FIRST-ORDER ALMOST INVARIANT PROJECTOR FROM THE MOYAL CALCULUS

1. Premises and conventions

Let Ω be an open subset of ℝᵈ, let q ∈ Ω be the scaled nuclear coordinate and p ∈ ℝᵈ the scaled nuclear momentum, and let ε > 0. The electronic Hamiltonian h(q) is a Hermitian N×N matrix that depends smoothly on q. The symbol of the full Hamiltonian is

H(q,p) = p²/2 + h(q),

where p² multiplies the unit matrix. Let E(q) be a continuous eigenvalue of h(q) with constant multiplicity, separated from the other eigenvalues at every q ∈ Ω. Write π₀(q) for the orthogonal projector onto its eigenspace, Q = 1 − π₀, and

R = (h − E)⁻¹Q,

where the inverse is taken on the range of Q. Then

Rπ₀ = π₀R = 0,  (h − E)R = R(h − E) = Q.  (1)

These objects are smooth. Near a point q₀, a fixed circle in the complex plane encloses E(q) and no other eigenvalue, so π₀ = (2πi)⁻¹∮(z − h)⁻¹dz is smooth. Hence E = tr(hπ₀)/tr π₀ is smooth. The matrix h − E + π₀ is invertible, and R = (h − E + π₀)⁻¹ − π₀ is therefore smooth too.

Symbols are matrix-valued functions A(q,p) that are polynomials in p with smooth coefficients in q. The operator  is the Weyl quantisation of A, with p̂ = −iε∇. For example, f(q)pⱼ becomes ½(f p̂ⱼ + p̂ⱼ f). Operator products correspond to the Moyal product, ÂB̂ = (A#B)^, with

A#B = exp[(iε/2)(∇_q^A·∇_p^B − ∇_p^A·∇_q^B)] A B.

The superscript names the factor on which a derivative acts, and the matrix order A, B is kept. For polynomials in p the exponential series terminates. The product is associative because operator composition is. To first order,

A#B = AB + (iε/2){A,B} + O(ε²),
{A,B} = ∇_qA·∇_pB − ∇_pA·∇_qB.  (2)

This convention gives qⱼ#pₖ − pₖ#qⱼ = iεδⱼₖ, in agreement with p̂ = −iε∇. Write [A,B]_# = A#B − B#A. Below, ∇ without an index means ∇_q.

The kinetic energy has a simple commutator. It is a scalar, so the terms of even order in ε cancel between p²/2 # A and A # p²/2. Odd terms beyond the first contain at least three p-derivatives of p²/2 and vanish. The first-order terms give

[p²/2, A]_# = −iε p·∇A.  (3)

The task is to find π = π₀ + επ₁ + ε²π₂ + … such that, as formal power series in ε,

π#π = π,  [H,π]_# = 0.  (4)

At order ε⁰ these equations read π₀² = π₀ and [h,π₀] = 0, and both hold.

2. The first-order term

Consider π#π = π at order ε. Since π₀ does not depend on p, {π₀,π₀} = 0, and (2) leaves

π₀π₁ + π₁π₀ = π₁.  (5)

Multiplying (5) by π₀ from both sides gives 2π₀π₁π₀ = π₀π₁π₀, so π₀π₁π₀ = 0. Multiplying by Q from both sides gives Qπ₁Q = 0. Thus

π₁ = Qπ₁π₀ + π₀π₁Q.  (6)

Now consider the commutator at order ε. Both h and π₀ depend on q alone, so their Moyal commutator is their matrix commutator, which is zero. With (3), the order-ε equation is

[h,π₁] − i p·∇π₀ = 0, or [h,π₁] = i p·∇π₀.  (7)

The right side has no diagonal blocks. Indeed, differentiating π₀² = π₀ gives

(∇π₀)π₀ + π₀(∇π₀) = ∇π₀,

which has the form of (5), so π₀(∇π₀)π₀ = 0 and Q(∇π₀)Q = 0. Equation (7) can therefore be solved block by block.

For the block from the range of π₀ to that of Q, multiply (7) by Q on the left and π₀ on the right. Because hπ₀ = Eπ₀,

(h − E)Qπ₁π₀ = i Q(p·∇π₀)π₀.

Multiplication by R gives

Qπ₁π₀ = i R(p·∇π₀)π₀.

For the other block, multiply (7) by π₀ on the left and Q on the right:

−π₀π₁Q(h − E) = i π₀(p·∇π₀)Q.

Multiplication by R from the right gives

π₀π₁Q = −i π₀(p·∇π₀)R.

Adding the two blocks as in (6) yields the first-order result,

π₁ = i p·(R(∇π₀)π₀ − π₀(∇π₀)R).  (8)

The second term in (8), including its sign, is the Hermitian conjugate of the first, so π₁ is Hermitian.

3. Continuation to all orders

Suppose that π⁽ⁿ⁾ = π₀ + επ₁ + … + εⁿπₙ satisfies both equations (4) up to errors of order εⁿ⁺¹. For n = 0 this holds by Section 1. Define G by

π⁽ⁿ⁾#π⁽ⁿ⁾ − π⁽ⁿ⁾ = εⁿ⁺¹G + O(εⁿ⁺²).

By associativity, π⁽ⁿ⁾ commutes under # with the left side. At order εⁿ⁺¹ this gives π₀G = Gπ₀, so G has no off-diagonal blocks. Set

D = QGQ − π₀Gπ₀,  ω = π⁽ⁿ⁾ + εⁿ⁺¹D.  (9)

The coefficient of εⁿ⁺¹ in ω#ω − ω is

G + π₀D + Dπ₀ − D = G − π₀Gπ₀ − QGQ = 0.

The projector equation now holds up to O(εⁿ⁺²).

Next define F by [H,ω]_# = εⁿ⁺¹F + O(εⁿ⁺²). No lower power appears, by the induction premise. The derivation rule for commutators gives

[H,ω#ω − ω]_# = [H,ω]_##ω + ω#[H,ω]_# − [H,ω]_#.

The left side is O(εⁿ⁺²). At order εⁿ⁺¹ it follows that

Fπ₀ + π₀F = F,

so F has no diagonal blocks, by the argument used for (5). Choose the off-diagonal matrix

X = π₀FR − RFπ₀.  (10)

Using (1),

[h,X] = −π₀F(h − E)R − (h − E)RFπ₀ = −π₀FQ − QFπ₀ = −F.

Here [h,X] = [h − E,X] and (h − E)π₀ = 0 were used. Put πₙ₊₁ = D + X. Adding εⁿ⁺¹X to ω removes the error F. It leaves the projector equation intact at this order, because π₀X + Xπ₀ = X. The induction is complete. Each πₙ is a polynomial in p with smooth coefficients, since the construction uses products, derivatives, R and multiplication by p.

For n = 0, G = 0 and F = −i p·∇π₀, and (10) reproduces (8). For n = 1, (2) and (3) give

G = π₁² + (i/2) Σⱼ [∂π₀/∂qⱼ, ∂π₁/∂pⱼ],

F = [h,D] − i p·∇π₁ + (i/2) Σⱼ [(∂h/∂qⱼ)(∂π₁/∂pⱼ) + (∂π₁/∂pⱼ)(∂h/∂qⱼ)].

With these matrices, (9) and (10) determine π₂ = D + X.

The solution with leading term π₀ is unique. If two solutions first differed at order m ≥ 1 by a matrix Y, then π₀Y + Yπ₀ = Y and [h,Y] = 0. The first equation makes Y off-diagonal. The second gives (h − E)QYπ₀ = 0 and π₀YQ(h − E) = 0, hence Y = 0 by (1). Since (A#B)† = B†#A†, the series π† solves the same problem, and uniqueness gives π† = π.

4. What the expansion says about operators

Let ψ = exp(iS/ε)a, where S is real and smooth on Ω, a is smooth with compact support in Ω, and both are independent of ε. Then

p̂ⱼψ = exp(iS/ε)[(∂S/∂qⱼ)a − iε ∂a/∂qⱼ].

Repeated application of p̂ to ψ therefore gives functions whose norms stay bounded as ε → 0. The same holds for  ψ when A is an ε-independent symbol. Let Π be the Weyl quantisation of π⁽ⁿ⁾. The symbols π⁽ⁿ⁾#π⁽ⁿ⁾ − π⁽ⁿ⁾ and [H,π⁽ⁿ⁾]_# are finite polynomials in ε that start at εⁿ⁺¹ or later. Hence

‖(Π² − Π)ψ‖ = O(εⁿ⁺¹),  ‖[Ĥ,Π]ψ‖ = O(εⁿ⁺¹).

Since n is arbitrary, this is the sense in which the construction gives a projector that commutes with Ĥ to all orders in ε.

5. Electronic angular momentum carried by π₁

Let π₀ have rank one, π₀ = |Σ⟩⟨Σ|, with a real vector Σ(q). Let Λ be a component of the electronic angular momentum divided by ħ, represented by an imaginary Hermitian matrix that is independent of q and p. Such a matrix is antisymmetric, so ⟨Σ|Λ|Σ⟩ = 0 and π₀Λπ₀ = 0.

The observable restricted to the corrected electronic subspace has the symbol π#Λ#π. At order ε, all Poisson brackets in this product vanish because π₀ and Λ do not depend on p. What remains is

π₁Λπ₀ + π₀Λπ₁ = π₀π₁QΛπ₀ + π₀ΛQπ₁π₀,

by (6) and π₀Λπ₀ = 0. Since π₀Bπ₀ = tr(π₀B)π₀ for a rank-one projector and any matrix B, the right side equals tr(π₁Λ)π₀. Thus

π#Λ#π = ε tr(π₁Λ) π + O(ε²).  (11)

The uncorrected projector gives zero electronic angular momentum, and π₁ supplies the leading contribution. This contribution enters the rotational g factor.

6. Rotational g factor of a model diatomic hydride

Consider a model diatomic molecule of the LiH kind. Two cores, each of charge +e, have the masses M₁ = 7.016 amu and M₂ = 1.008 amu of a lithium and a hydrogen atom. Two valence electrons form a spin singlet. With M = M₁ + M₂, the reduced mass is μ = M₁M₂/M. The model Hamiltonian is −(ħ²/2μ)∇² plus an electronic matrix, where ∇ acts on the vector b from core 2 to core 1. Measure lengths in Bohr radii a₀ and energies in hartrees E_h. Then q = b/a₀, and E_h = ħ²/(mₑa₀²) brings the Hamiltonian to the form of Section 1 with

ε = (mₑ/μ)^(1/2) = 0.0249.

Each electron has four real orbitals centred on the centre of mass of the cores: s and three p orbitals. The occupied orbital is

σ = (1 − w)^(1/2) s + w^(1/2) Σⱼ nⱼ pⱼ orbital,  n = q/|q|,

with an assumed p weight w = 0.5. In this formula "pⱼ orbital" is a basis vector, not a momentum. The three orbitals orthogonal to σ lie higher by an assumed energy Δ = 4 eV. With δ = Δ/E_h and K = 1 − |σ⟩⟨σ|, the two-electron matrix is

h = u(|q|) + δ(K⊗1 + 1⊗K),

where u is a smooth scalar binding potential. On Ω = ℝ³ without the origin, its lowest eigenvalue u is nondegenerate, with eigenvector Σ = σ⊗σ and gap δ.

Let σ′ = p·∇σ. Since σ is real and normalised, ⟨σ|σ′⟩ = 0. The vector

Σ′ = p·∇Σ = σ′⊗σ + σ⊗σ′

is orthogonal to Σ and lies at energy δ above it, so RΣ′ = Σ′/δ. Equation (8) becomes

π₁ = (i/δ)(|Σ′⟩⟨Σ| − |Σ⟩⟨Σ′|).

For each electron, the s orbital has zero angular momentum. For real combinations a and c of the p orbitals, the angular momentum operator obeys ⟨a|L|c⟩ = −iħ a×c. The p part of σ is w^(1/2)n, and that of σ′ is w^(1/2)(p − n(n·p))/|q|. Each electron therefore contributes

(i/δ)(w/|q|)(−2i) n×p = 2w (q×p)/(δ|q|²)

to tr(π₁Λ). The cross terms between the electrons vanish because ⟨σ|σ′⟩ = 0 and ⟨σ|L|σ⟩ = 0. For the pair,

tr(π₁Λ) = 4w (q×p)/(δ|q|²).  (12)

The angular momentum of the cores is l = ħ(q×p)/ε. Restoring units in (11) and (12) at bond length b = |b| gives the electronic part

Lₑ = κl,  κ = 4wħ²/(μb²Δ).  (13)

Since κ is proportional to ε², the total angular momentum J equals l to leading order. Define g by m = gμ_N J/ħ, where m is the magnetic moment and μ_N = eħ/(2m_p).

The cores lie at (M₂/M)b and −(M₁/M)b from the centre of mass, and their velocities have the same factors. Their moment is

(e/2)[(M₁² + M₂²)/M²] l/μ,

which gives the core part

g_c = m_p(M₁² + M₂²)/(M M₁M₂).

The singlet has no spin moment. The orbital moment −(e/2mₑ)Lₑ gives the electronic part

gₑ = −(m_p/mₑ)κ.

Hence, to leading order in ε at fixed m_p/μ,

g = m_p(M₁² + M₂²)/(M M₁M₂) − 4w m_pħ²/(mₑμb²Δ).  (14)

For an assumed bond length b = 1.6 Å, (13) gives κ = 9.26 × 10⁻⁴. The two parts and their sum are

g_c = 0.892,
gₑ = −1.70,
g = −0.809.

The negative sum means that the electronic moment, generated by π₁, outweighs the core moment in this model. The two cancel when the excitation energy is

Δ₀ = 4w m_pħ²/(mₑμb²g_c) = 7.63 eV.

These values follow from the assumed w, Δ and b and belong to the model, not to the LiH molecule.

The core part g_c is compared with the magnitude of the electronic part, −gₑ, as the excitation energy Δ varies, with the core masses, w = 0.5 and b = 1.6 Å held fixed. The electronic part falls as 1/Δ while g_c stays constant, and the two curves cross at Δ₀. To the left of the crossing the electronic moment outweighs the core moment and g is negative; to the right g is positive.

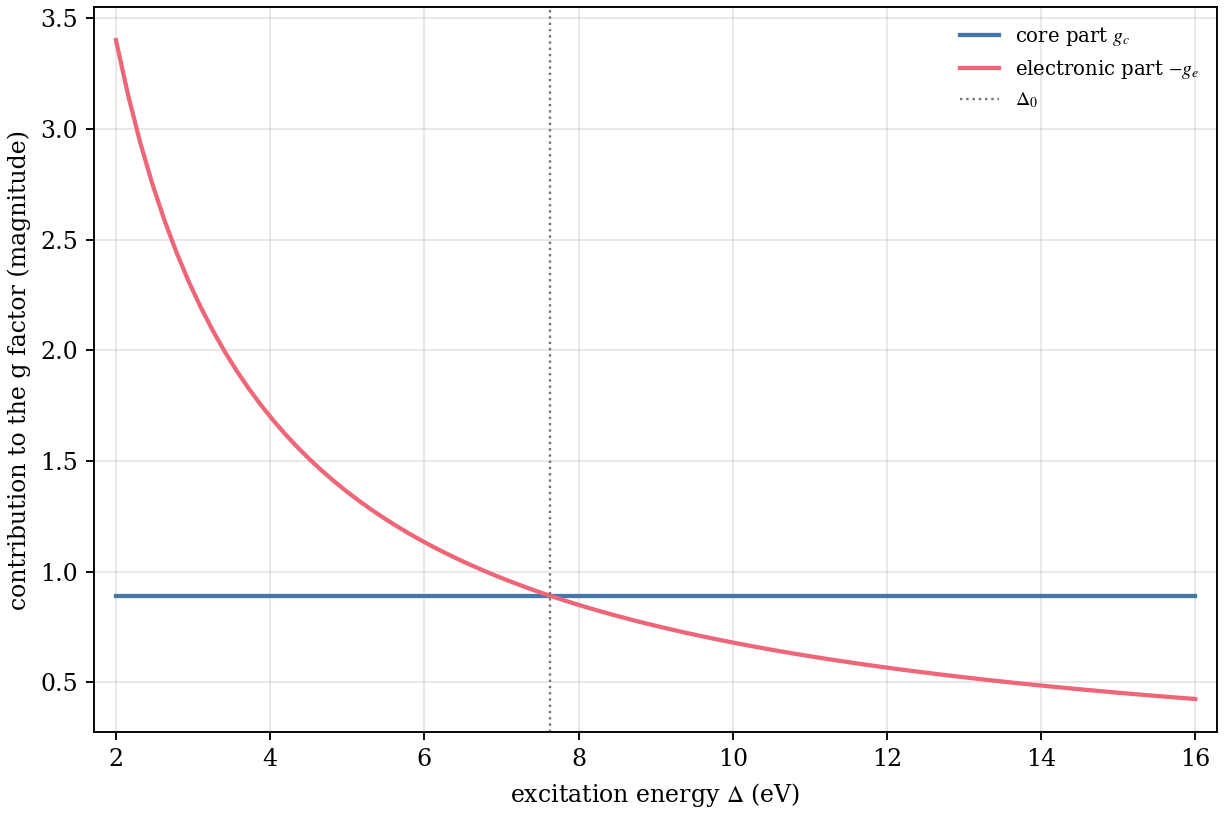

